Collapse of a two-dimensional delay table to one variable

The delay of a logic gate depends on the capacitance it drives and on the duration of its input ramp, so a delay table has two axes. Under the premises below, the whole table follows from one function of one variable. At each "Predict", work out your own answer before reading on.

1. Premises and conventions

We follow a rising input V_in and a falling output V_out. The gate and its supply voltage V_DD are held fixed, while the capacitance and the ramp time are varied.

P1. Static current. The net current I(V_in, V_out) that the gate draws out of the output node, pull-down minus pull-up, is a function of the two instantaneous voltages. It is continuous, and it is Lipschitz in V_out, which means that its difference quotients with respect to V_out are bounded. The reference current I₀ = I(V_DD, V_DD) is positive.

P2. Constant capacitance. The output is a single node with a constant total capacitance C to fixed potentials. This total is the external load C_L plus the gate's own output capacitance C_p.

P3. No input coupling. The capacitance between input and output is taken as zero.

P4. Fixed ramp shape. The input is V_in = V_DD g(t/t_T), where t_T is the full ramp time. The function g is the same for every ramp. It is continuous, equals 0 for arguments up to 0, rises strictly between 0 and 1, and equals 1 thereafter.

P5. Fixed starting state. At t = 0 the output rests at V_DD, with I(0, V_DD) = 0. At some later time it reaches V_DD/2.

The delay t_d is the time at which the output first reaches V_DD/2, minus the time at which the input does.

2. The equation of motion

Predict: which equation governs V_out, and what sign does the current carry in it?

By P2 and P3, the charge on the output node is C V_out plus a constant. By P1, this charge decreases at the rate I. Since C is constant, it comes out of the time derivative, and inserting the input from P4 gives

C dV_out/dt = −I(V_DD g(t/t_T), V_out),   V_out(0) = V_DD.   (1)

A positive I lowers the output, as the sign convention requires. The two table variables enter at different places: C multiplies the derivative, and t_T sits inside the input waveform.

3. Removing the units

Predict: which unit of time makes all the input ramps look identical?

It is t_T, because P4 makes the input a function of t/t_T. Define

s = t/t_T,   x = V_in/V_DD,   u = V_out/V_DD,

and the normalized current

f(x, u) = I(V_DD x, V_DD u)/I₀.

For a fixed gate at a fixed supply, f is a fixed function that contains neither C nor t_T. The chain rule gives

dV_out/dt = (V_DD/t_T) du/ds,

so (1) becomes

(C V_DD/t_T) du/ds = −I₀ f(g(s), u).

Predict: after division by I₀, how many adjustable parameters remain?

One remains:

λ du/ds = −f(g(s), u),   u(0) = 1,   (2)

λ = C V_DD/(I₀ t_T).   (3)

The time C V_DD/I₀ is what a constant current I₀ would need to remove the charge C V_DD. The parameter λ is this time divided by the ramp time.

4. From the waveform to the delay

Predict: two cases have different C and t_T but equal λ. What is needed to conclude that their normalized waveforms coincide?

We need uniqueness of the solution. By P1 and P4, the right side of (2) is continuous in s and Lipschitz in u. The Picard–Lindelöf theorem then allows just one solution for each λ > 0. The two cases obey the same equation with the same initial value, so they share one waveform u(s; λ).

The input crosses its midpoint at the value s_in for which g(s_in) = 1/2. By P4 this value is unique and independent of λ. The output first crosses its midpoint at the smallest s with u(s; λ) = 1/2. This value exists by P5 and is fixed by λ, so we call it s_out(λ). Restoring the unit of time gives t_d = t_T [s_out(λ) − s_in]. With F(λ) = s_out(λ) − s_in, the result is

t_d/t_T = F(C V_DD/(I₀ t_T)).   (4)

All entries of the delay table, divided by their ramp times and plotted against λ, lie on one curve. The result holds under P1 to P5, and the curve F is determined by the functions f and g. The proof did not require the current to be linear in either voltage.

5. Three consequences

Predict: what happens to the delay when C and t_T are both multiplied by the same factor k > 0?

The factor cancels in (3), so F keeps its value, while the prefactor t_T is multiplied by k:

t_d(kC, k t_T) = k t_d(C, t_T).   (5)

The capacitance to be scaled is the total. To turn C = C_L + C_p into kC at fixed C_p, the external load must become k C_L + (k − 1) C_p.

Predict: if you know the delay as a function of C at one ramp time t_ref, how do you find it at another?

Choose k = t_ref/t_T in (5) and solve for the wanted delay:

t_d(C, t_T) = (t_T/t_ref) t_d(C t_ref/t_T, t_ref).   (6)

One column of the table thus supplies every entry whose equivalent capacitance C t_ref/t_T lies within the range of that column.

Predict: can the sensitivities to load and to ramp time be independent?

Where F is differentiable, use ∂λ/∂C = λ/C and ∂λ/∂t_T = −λ/t_T in t_d = t_T F(λ). This gives

C ∂t_d/∂C = t_T λ F′(λ),

t_T ∂t_d/∂t_T = t_T [F(λ) − λ F′(λ)].

The terms in F′ cancel on addition:

C ∂t_d/∂C + t_T ∂t_d/∂t_T = t_d.   (7)

The delay and either sensitivity therefore fix the other.

6. A model with an explicit curve

Assume a driver whose pull-up is off throughout the transition and whose pull-down current has the product form

f(x, u) = a(x) b(u),   (8)

a(x) = 0 for x ≤ θ,   a(x) = (x − θ)/(1 − θ) for x > θ,

b(u) = tanh(u/κ)/tanh(1/κ).

Here θ = V_th/V_DD, with 0 < θ < 1, contains an assumed threshold voltage V_th. Likewise κ = V_k/V_DD > 0 contains an assumed knee voltage V_k, which sets where the current levels off. The model meets P1, since a and b are continuous, b has a bounded slope, and f(1, 1) = 1. Take a linear ramp, g(s) = s between 0 and 1, so that s_in = 1/2.

Predict: how does the product form let you integrate (2)?

It separates the variables. Since b is positive for 1/2 ≤ u ≤ 1, we may write λ du/b(u) = −a(g(s)) ds. Integrate from the start to the output crossing, and absorb the minus sign by reversing the limits in u:

Kλ = A(s_out).   (9)

Here K is the integral of 1/b(u) from 1/2 to 1, and A(s) is the integral of a(g(s′)) over s′ from 0 to s. An antiderivative of 1/tanh(u/κ) is κ ln sinh(u/κ), so

K = κ tanh(1/κ) ln[sinh(1/κ)/sinh(1/(2κ))].   (10)

No current flows before s = θ. From there to the end of the ramp, a rises linearly from 0 to 1, and afterwards it stays at 1. Hence

A(s) = (s − θ)²/[2(1 − θ)] for θ ≤ s ≤ 1,

A(s) = (1 − θ)/2 + (s − 1) = s − (1 + θ)/2 for s ≥ 1.

Predict: at which λ does the output cross its midpoint just as the ramp ends?

Setting s_out = 1 in (9) gives λ_c = A(1)/K, where A(1) = (1 − θ)/2. Because A increases for s > θ, a smaller λ puts the crossing within the ramp, at s_out = θ + √[2(1 − θ)Kλ]. A larger λ puts it after the ramp, at s_out = (1 + θ)/2 + Kλ. Subtracting s_in = 1/2 yields

F(λ) = θ − 1/2 + √[2(1 − θ)Kλ] for λ ≤ λ_c,   (11a)

F(λ) = θ/2 + Kλ for λ ≥ λ_c.   (11b)

The two branches meet at λ_c with the common value 1/2 and the common slope K.

7. Numerical illustration: a pad driver

Let the model describe a pad driver with V_DD = 3.3 V and loads from 2 to 30 pF, each load being the total C. Assume I₀ = 20 mA, V_th = 0.6 V and V_k = 1 V; the delays that follow belong to this model. Then θ = 0.182, κ = 0.303, K = 0.510 and λ_c = 0.803. Consider six cases:

Case 1: C = 2 pF, t_T = 1 ns
Case 2: C = 10 pF, t_T = 5 ns
Case 3: C = 10 pF, t_T = 1 ns
Case 4: C = 30 pF, t_T = 3 ns
Case 5: C = 30 pF, t_T = 1 ns
Case 6: C = 10 pF, t_T = 3 ns

Predict: which cases fall on the same point of the curve, and in what ratio do their delays stand?

Equation (3) puts cases 1, 2 and 6 on branch (11a) and the others on branch (11b). Multiplying F by t_T gives the delays:

Case 1: λ = 0.330, F = 0.206, t_d = 0.206 ns
Case 2: λ = 0.330, F = 0.206, t_d = 1.03 ns
Case 3: λ = 1.65, F = 0.932, t_d = 0.932 ns
Case 4: λ = 1.65, F = 0.932, t_d = 2.80 ns
Case 5: λ = 4.95, F = 2.61, t_d = 2.61 ns
Case 6: λ = 0.550, F = 0.359, t_d = 1.08 ns

Cases 1 and 2 share one point: load and ramp time both grow by a factor of 5, and so does the delay. Starting from case 3, tripling the load at fixed ramp time (case 5) multiplies the delay by 2.80, and tripling the ramp time at fixed load (case 6) multiplies it by 1.16. Tripling both (case 4) leaves λ at 1.65 and triples the delay, from 0.932 ns to 2.80 ns, as (5) requires.

The six cases occupy just four points of a single curve, since cases 1 and 2 coincide at λ = 0.330 and cases 3 and 4 at λ = 1.65. The curve is the normalized delay t_d/t_T = F(λ) of the model, with θ = 0.182 and κ = 0.303 held fixed. Its square-root branch (11a) joins the straight line (11b) without a kink at λ_c = 0.803, where the output crosses its midpoint just as the ramp ends.

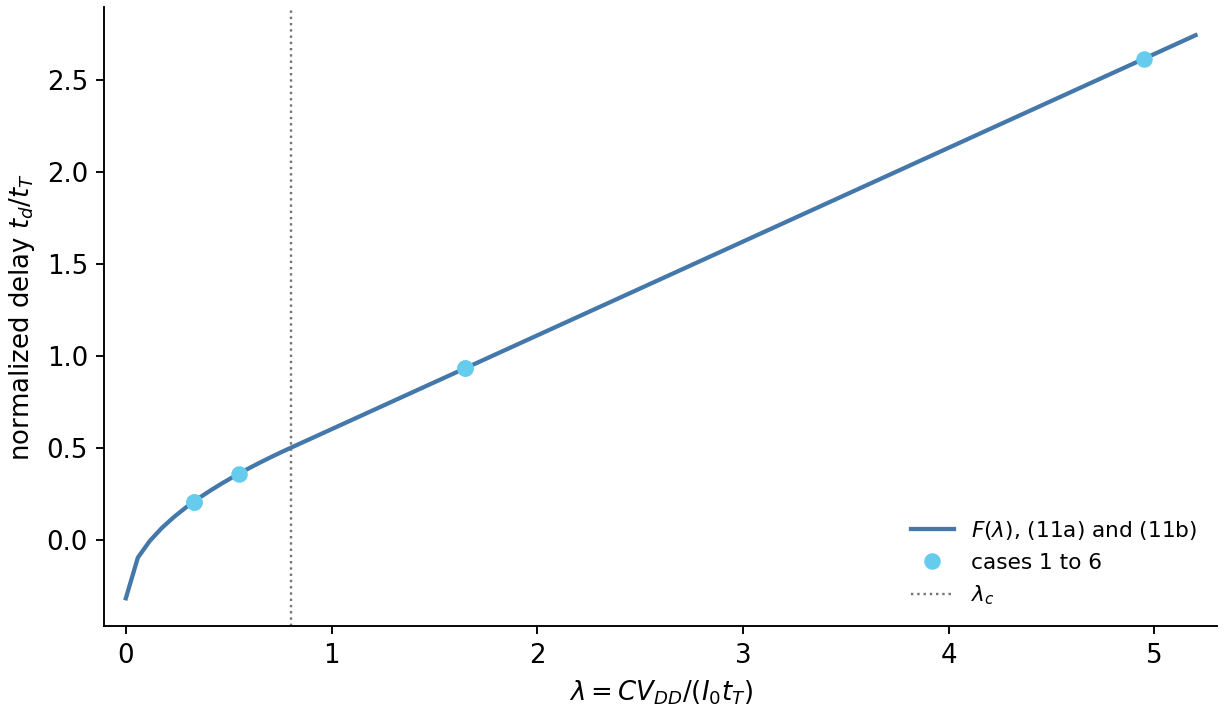

